# Oral examination: level spacings of a metal impurity in silicon

A late 3d metal atom in silicon can take up electrons one after another as the Fermi level rises through the gap. The spacing is the distance between the Fermi energies at which two successive electrons enter. Here it is calculated for a model impurity with round parameter values: ten equivalent spin-orbitals, each coupled to a simplified host of one filled and one empty level. "Exact" means exact for that model. Exchange and crystal-field splitting are left out.

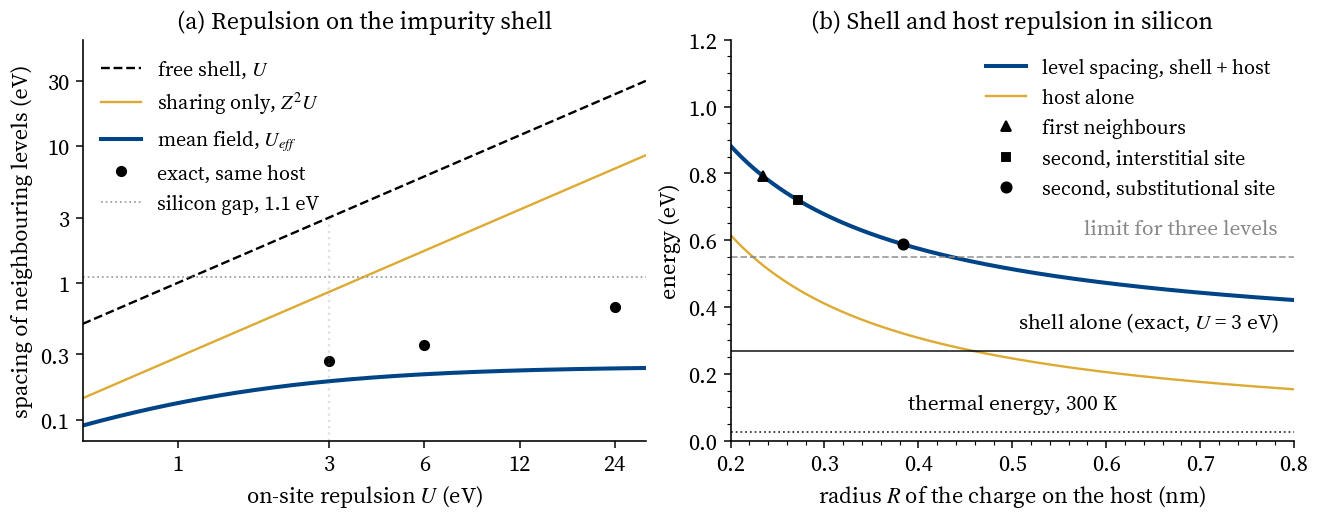

**Examiner:** Start in panel (a), on the dotted vertical at $U=3$ eV. What would a free shell do?

**Student:** Its levels would be 3 eV apart, well above the line for the gap, so two of them could never fit. The black dot on the same vertical is at about 0.27 eV. Something removes a factor of eleven.

**Examiner:** One thing or two?

**Student:** Two. From the dashed line down to the yellow one is sharing: the gap orbital lies only partly on the impurity. If that part is $Z$, the repulsion falls by $Z^2$. I read 0.85 eV on the yellow line, so $Z^2\approx0.28$ and $Z$ is a little over a half. The rest of the way down to the dot is mainly the filled valence states withdrawing from the shell as the new electron arrives.

**Examiner:** Which is larger?

**Student:** At 3 eV they are similar, factors of about 3.5 and 3. But the dashed and yellow lines are parallel on logarithmic axes, so sharing gives the same factor everywhere. The second drop widens to the right. At 24 eV it is about tenfold. At the left edge, where only the mean-field curve is drawn, it is less than twofold, and sharing does most of the work.

**Examiner:** The blue curve goes flat. Does $U$ cease to matter?

**Student:** Only in the mean field, which ignores fluctuations in the number of shell electrons. The dots keep rising: from 6 to 24 eV, four times the repulsion gives nearly twice the spacing.

**Examiner:** Now the electron that the shell refused. It sits on the surrounding silicon. How much does its repulsion add?

**Student:** Little, I'd say. Silicon's permittivity is about 12, so I'd treat it as a small correction to the 0.27 eV from the shell.

**Examiner:** Panel (b) draws the two separately. Go straight down from each black marker and compare the yellow curve with the thin solid line.

**Student:** Yellow is higher under all three. At the first neighbours it is about twice as high. So the host's repulsion is the larger term, and the shell's takes over only beyond the point where the two lines cross.

**Examiner:** Then what happened to your permittivity?

**Student:** It does its work, but on a large number. Two electronic charges 0.235 nm apart repel with $1.44/0.235\approx6.1$ eV in vacuum. Divided by 11.7, that leaves 0.52 eV. The shell's 3 eV was cut by about as much, and it started lower.

**Examiner:** How firmly do you hold that 0.52?

**Student:** As a size, no better. It puts the whole electron at one radius and uses a bulk permittivity at atomic distances.

**Examiner:** Interstitial manganese has three levels in this gap. Does the estimate allow them?

**Student:** Three levels enclose two spacings, so these must average less than half of 1.1 eV. That is the grey dashed line. The square, for the interstitial site, lies clearly above it, so no. The blue curve gets below the line only if the charge sits farther out than any of the marked neighbours. Whether it does in manganese would need a calculation of where the charge goes.

**Examiner:** Last question. I work at room temperature. What may I neglect?

**Student:** The thermal energy, when I ask whether neighbouring levels stay distinct. Even at the right edge of panel (b), where the blue curve is lowest, the spacing is some sixteen times the dotted line at the bottom. The repulsion on the host I may not neglect anywhere in that panel: at the same edge it still supplies more than a third of the spacing.